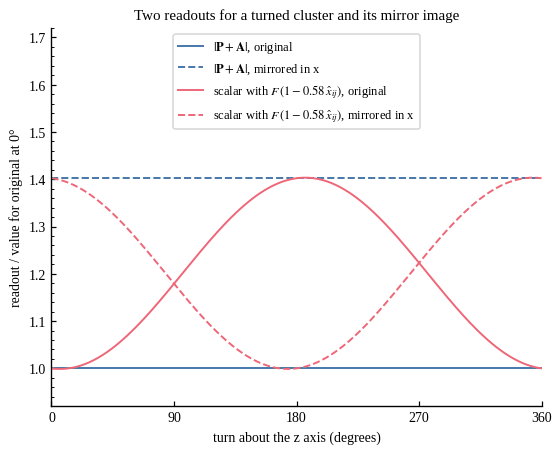

Without external fields, a molecule and its mirror image have the same energy. Suppose a neural interatomic potential gives them different values. Two faults could be responsible, and the left edge of the figure shows why one comparison cannot separate them: both dashed curves start at the same height.

The curves were computed for one network layer acting on an invented cluster, a centre with three neighbours that each carry a vector. In the blue readout, the network has added a polar vector $\mathbf P$, which changes sign under inversion, to an axial vector $\mathbf A$, which does not. The sum's length then depends on handedness. In the salmon readout, the weight $F$ of each neighbour, which should depend on distance alone, also depends on $\hat x_{ij}$, the component of the bond direction along a fixed laboratory axis. The strength of this dependence, 0.58, was chosen to make the two faults agree at 0°.

The remedy is to turn the cluster, together with its vectors, about $z$, an axis that lies in the mirror plane, and evaluate again. The size of the turn matters. The solid salmon curve is so flat near 0° that a turn of ten degrees would barely reveal the laboratory axis, whereas a half turn raises the readout from 1.00 to about 1.40. The solid blue line does not move.

This detects a laboratory axis, but does the network also distinguish left from right? Follow the dashed salmon curve forwards from 0° and the solid one backwards from 180°: they pass through the same heights. Reflection in $x$ reverses the cluster relative to the laboratory axis, and for this readout a suitable rotation does the same. The mirror image therefore produces no value that the original cannot produce in another orientation.

That suggests a sharper test: average over orientation before comparing the mirror images. For the salmon readout, 0° and 180° give

$$\frac{1.00+1.40}{2}=\frac{1.40+1.00}{2}=1.20,$$

with the original on the left and the mirror image on the right. The difference has gone. Check this with the two salmon crossings: read their heights and take the mean. For the blue readout, averaging changes nothing, and the gap between the lines survives in full.

The plan thus needs four evaluations: original and mirror image, each at 0° and 180°. Two opposite orientations suffice here because the salmon readout varies as a single sinusoid about its mean. A deeper network may respond less simply, so sample the full turn evenly and finely. If the averages then agree while individual values vary, look for a fixed direction in the code. If nothing varies with the turn but the mirror images still differ, look for a sum that mixes parities: a fixed polar direction could escape the turn only by lying along $z$, and reflection in $x$ would then not expose it either. If the values vary and the averages differ too, one fixed polar direction cannot be the whole explanation.